\section*{Elastic constants of a model silicon crystal from two biaxial moduli and a normal strain}

A cubic crystal has three independent elastic constants, $c_{11}$, $c_{12}$ and $c_{44}$. Equal in-plane strain of a $(001)$ wafer yields the first two if the normal strain is read along with the stress. The same strain applied to a $(111)$ wafer then yields the third. This page derives the relations, inverts them for a model silicon crystal at 1000 K, and carries the errors of the readings through to the constants.

\subsection*{Conventions and premises}

Stress and strain are positive in tension. Strain is measured from the unstressed crystal at 1000 K, so thermal expansion does not enter it. The temperature is held fixed during straining, which makes the constants isothermal. The $c_{ij}$ and the compliances $s_{ij}$ refer to the cubic axes in Voigt notation with engineering shear strains; a tensor shear strain is therefore $s_{44}/2$ times the corresponding shear stress.

The response is linear and elastic, without slip. Every in-plane direction has the strain $\varepsilon$, and the plane parallel to the wafer surface carries no normal or shear stress. The normal strain is $\varepsilon_n$. The elastic energy is positive for every nonzero strain, which for a cubic crystal means
\begin{equation}
c_{11}>c_{12},\qquad c_{11}+2c_{12}>0,\qquad c_{44}>0 .
\label{eq:stable}
\end{equation}

\subsection*{The problem}

A constant-temperature atomistic calculation is set up for the interior of a $(001)$ wafer, as a periodic cell with no free surface. Its in-plane strain is imposed and its normal dimension relaxes until the stress-free condition holds. A second cell represents a $(111)$ wafer of the same crystal. The readings below are made up for this exercise and rounded as such data are.

\begin{center}
\begin{tabular}{cccc}
\hline
$\varepsilon$ (\%) & $\sigma_{001}$ (MPa) & $\varepsilon_{n,001}$ (\%) & $\sigma_{111}$ (MPa)\\
\hline
$-0.2$ & $-338$ & $0.155$ & $-429$\\
$-0.1$ & $-167$ & $0.077$ & $-216$\\
$0.1$ & $169$ & $-0.076$ & $214$\\
$0.2$ & $336$ & $-0.154$ & $429$\\
\hline
\end{tabular}
\end{center}

The imposed strains are free of error. The errors of the readings are independent, with zero mean and assumed standard deviations of 1 MPa for a stress and 0.001 \% for a normal strain, rounding included. Find $c_{11}$, $c_{12}$ and $c_{44}$ at 1000 K, with their standard errors.

\subsection*{Forward relations}

\paragraph{The (001) wafer.} The wafer axes are cubic axes, so the shear strains vanish. The condition of zero normal stress reads
\begin{equation}
0=c_{11}\varepsilon_n+2c_{12}\varepsilon
\quad\Rightarrow\quad
r\equiv-\frac{\varepsilon_n}{\varepsilon}=\frac{2c_{12}}{c_{11}} .
\label{eq:r}
\end{equation}
Both in-plane normal stresses equal $(c_{11}+c_{12})\varepsilon+c_{12}\varepsilon_n$. Inserting $\varepsilon_n$ gives $\sigma=M_{001}\varepsilon$ with
\begin{equation}
M_{001}=c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}}=\frac{1}{s_{11}+s_{12}} .
\label{eq:m001}
\end{equation}
The second form follows from the compliances: two equal in-plane stresses $\sigma$ produce the in-plane strain $(s_{11}+s_{12})\sigma$.

\paragraph{The (111) wafer.} Here it is easier to start from the stress. With the unit normal $\mathbf n=(1,1,1)/\sqrt3$, an isotropic in-plane stress is
\begin{equation}
\sigma_{ij}=\sigma(\delta_{ij}-n_in_j).
\end{equation}
Its diagonal elements are $2\sigma/3$ and its off-diagonal elements are $-\sigma/3$. The strain tensor therefore has equal diagonal elements $A$ and equal off-diagonal elements $B$:
\begin{equation}
A=\frac{2\sigma}{3}(s_{11}+2s_{12}),\qquad B=-\frac{s_{44}\sigma}{6}.
\end{equation}
Such a tensor multiplies any vector perpendicular to $\mathbf n$ by $A-B$. Every in-plane direction thus has the same strain $\varepsilon=A-B$, and
\begin{equation}
M_{111}=\frac{\sigma}{\varepsilon}=\frac{6}{4s_{11}+8s_{12}+s_{44}} .
\label{eq:m111s}
\end{equation}
Because the elastic energy is positive, the imposed in-plane strains and the stress-free condition determine the state uniquely. The stress assumed at the start is therefore the stress in the wafer.

Under equal normal strains on all three cubic axes, the stress is $c_{11}+2c_{12}$ times the strain; read backwards, the strain is $s_{11}+2s_{12}$ times the stress. Hence $s_{11}+2s_{12}=1/(c_{11}+2c_{12})$. With $s_{44}=1/c_{44}$,
\begin{equation}
\frac{6}{M_{111}}=\frac{4}{c_{11}+2c_{12}}+\frac{1}{c_{44}} .
\label{eq:m111}
\end{equation}

\subsection*{Inverting the relations}

Put $c_{12}=rc_{11}/2$ into \eqref{eq:m001}. The modulus becomes $c_{11}(2+r-r^2)/2$, and the bracket factorises into $(2-r)(1+r)$. Therefore
\begin{equation}
c_{11}=\frac{2M_{001}}{(2-r)(1+r)},\qquad
c_{12}=\frac{rM_{001}}{(2-r)(1+r)} .
\label{eq:inv}
\end{equation}
The conditions \eqref{eq:stable} imply $-1<r<2$, so both factors in the denominator are positive. The sum needed in \eqref{eq:m111} is $c_{11}+2c_{12}=c_{11}(1+r)=2M_{001}/(2-r)$, which gives
\begin{equation}
\frac{1}{c_{44}}=\frac{6}{M_{111}}-\frac{2(2-r)}{M_{001}} .
\label{eq:c44}
\end{equation}
The three data $M_{001}$, $r$ and $M_{111}$ thus determine one set of constants. The two moduli alone would not: each admissible $r$ that keeps the right side of \eqref{eq:c44} positive would give another set with the same moduli.

\subsection*{From readings to slopes}

Least squares for a line through the origin gives
\begin{equation}
M=\frac{\sum_k\varepsilon_k\sigma_k}{\sum_k\varepsilon_k^2},\qquad
r=-\frac{\sum_k\varepsilon_k\varepsilon_{n,k}}{\sum_k\varepsilon_k^2} .
\label{eq:slope}
\end{equation}
The strains come in pairs of opposite sign, so $\sum\varepsilon_k=\sum\varepsilon_k^3=0$. A constant offset or a term quadratic in strain would therefore drop out of these slopes.

If the stress readings have errors $\eta_k$ of standard deviation $u_\sigma$, the error of the slope is $\sum\varepsilon_k\eta_k/\sum\varepsilon_k^2$. For independent errors its variance is $u_\sigma^2/\sum\varepsilon_k^2$. The same step applies to $r$, with $u_n$ for the normal strain:
\begin{equation}
u_M=\frac{u_\sigma}{\sqrt{\sum_k\varepsilon_k^2}},\qquad
u_r=\frac{u_n}{\sqrt{\sum_k\varepsilon_k^2}} .
\label{eq:us}
\end{equation}
The table yields
\begin{align}
M_{001}&=168.4\pm0.3\ \text{GPa},\\
r&=0.771\pm0.003,\\
M_{111}&=214.6\pm0.3\ \text{GPa}.
\end{align}

The residuals test the straight lines. Divide each residual by its standard deviation, square it and add over all 12 readings. With three fitted slopes the expected sum is $12-3=9$; the data give 8.7. For Gaussian errors the standard deviation of this sum is $\sqrt{18}$, so the result lies within one standard deviation of its expectation.

\subsection*{The inferred constants}

Equations \eqref{eq:inv} and \eqref{eq:c44} give, for the model crystal at 1000 K,
\begin{equation}
c_{11}=154.7\ \text{GPa},\quad
c_{12}=59.7\ \text{GPa},\quad
c_{44}=74.8\ \text{GPa}.
\end{equation}
All three conditions \eqref{eq:stable} are met.

The inversion by \eqref{eq:inv} and \eqref{eq:c44} is plotted against the normal strain ratio $r$, with the moduli held at $M_{001}=168.4$ GPa and $M_{111}=214.6$ GPa. Each $r$ gives another set of constants with the same two moduli, and the measured $r=0.771$ selects the marked set. Near these points $c_{12}$ rises and $c_{44}$ falls with increasing $r$, while $c_{11}$ changes least.

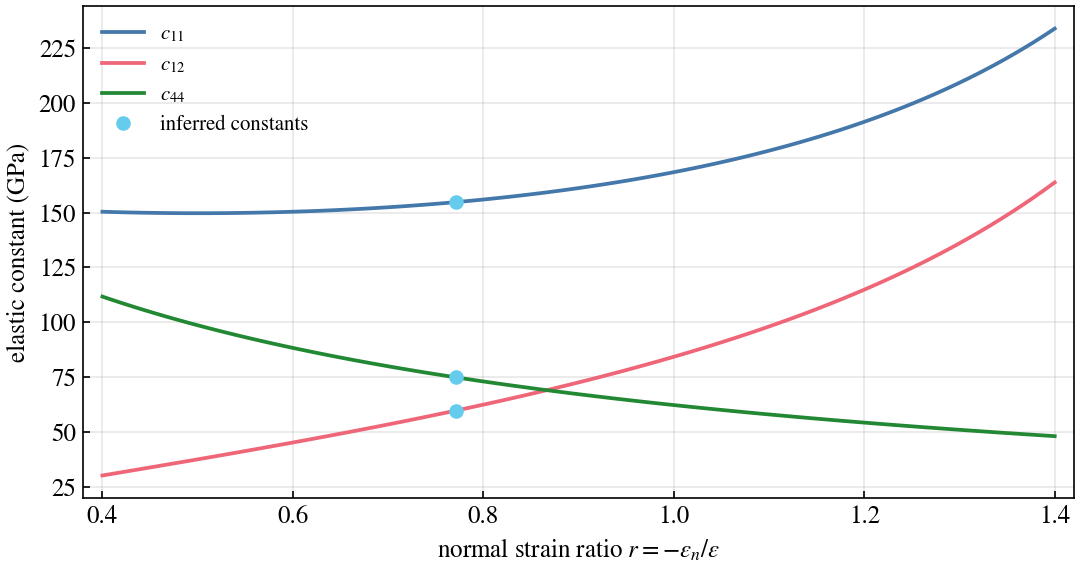

\subsection*{How the errors carry through}

For small errors, differentiate the inverse relations. The logarithm of \eqref{eq:inv} gives
\begin{align}
\frac{\delta c_{11}}{c_{11}}&=\frac{\delta M_{001}}{M_{001}}+a_{11}\,\delta r,
& a_{11}&=\frac{2r-1}{(2-r)(1+r)},
\label{eq:d11}\\
\frac{\delta c_{12}}{c_{12}}&=\frac{\delta M_{001}}{M_{001}}+a_{12}\,\delta r,
& a_{12}&=\frac{2+r^2}{r(2-r)(1+r)} .
\label{eq:d12}
\end{align}
Differentiating \eqref{eq:c44} and using $\delta(1/c_{44})=-\delta c_{44}/c_{44}^2$ gives
\begin{equation}
\delta c_{44}=c_{44}^2\left[\frac{6\,\delta M_{111}}{M_{111}^2}
-\frac{2(2-r)\,\delta M_{001}}{M_{001}^2}-\frac{2\,\delta r}{M_{001}}\right].
\label{eq:d44}
\end{equation}
The errors of $M_{001}$, $r$ and $M_{111}$ are independent because they come from separate readings. Each variance is therefore the sum of the squared terms, with the standard errors \eqref{eq:us} in place of the deviations. The contributions are:

\begin{center}
\begin{tabular}{lcccc}
\hline
Constant & from $M_{001}$ & from $r$ & from $M_{111}$ & total (GPa)\\
\hline
$c_{11}$ & 0.29 & 0.12 & 0 & 0.32\\
$c_{12}$ & 0.11 & 0.29 & 0 & 0.31\\
$c_{44}$ & 0.15 & 0.21 & 0.23 & 0.35\\
\hline
\end{tabular}
\end{center}

The largest contribution comes from the $(001)$ stress for $c_{11}$, from the normal strain for $c_{12}$, and from the $(111)$ stress for $c_{44}$. Better normal-strain readings are thus the first step towards a better $c_{12}$. 

The linear step can be checked on $c_{12}$. Raising $r$ by one standard error in the full formula \eqref{eq:inv} changes $c_{12}$ by 0.292 GPa; the linear term gives 0.292 GPa.

\paragraph{Shared errors.} The errors of $c_{11}$ and $c_{12}$ are not independent, since both constants use $M_{001}$ and $r$. Their covariance is
\begin{equation}
\operatorname{cov}(c_{11},c_{12})=c_{11}c_{12}\left[\frac{u_M^2}{M_{001}^2}+a_{11}a_{12}u_r^2\right],
\end{equation}
which is positive here because $r>1/2$. For a difference of the two constants, return to the data:
\begin{equation}
c_{11}-c_{12}=\frac{M_{001}}{1+r}=95.1\pm0.25\ \text{GPa}.
\end{equation}
Adding the two table errors in quadrature would give 0.44 GPa, an overestimate caused by dropping the covariance.

\subsection*{Reading the softening}

The compiled values for silicon (Oses 2018, temperature not stated) are $c_{11}=165.64$ GPa, $c_{12}=63.94$ GPa and $c_{44}=79.51$ GPa. Taken as fixed references, they give the ratios
\begin{equation}
\frac{c_{11}}{c_{11}^{\rm ref}}=0.934,\qquad
\frac{c_{12}}{c_{12}^{\rm ref}}=0.933,\qquad
\frac{c_{44}}{c_{44}^{\rm ref}}=0.941.
\end{equation}
The model crystal is softer than the reference in all three constants. Since the reference temperature is not stated, these ratios do not define a temperature coefficient.

Could one common factor describe the softening? Multiplying all three constants by the same number multiplies both moduli by it and leaves $r$ and $M_{111}/M_{001}$ unchanged. The data can therefore be compared with the reference directly:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & data & reference\\
\hline
$r$ & $0.771\pm0.003$ & 0.772\\
$M_{111}/M_{001}$ & $1.274\pm0.003$ & 1.271\\
\hline
\end{tabular}
\end{center}

The error of the second ratio follows from adding the relative errors of the two moduli in quadrature. Each quantity agrees with its reference within two standard errors. At that threshold, neither comparison rejects a common softening factor for the model crystal.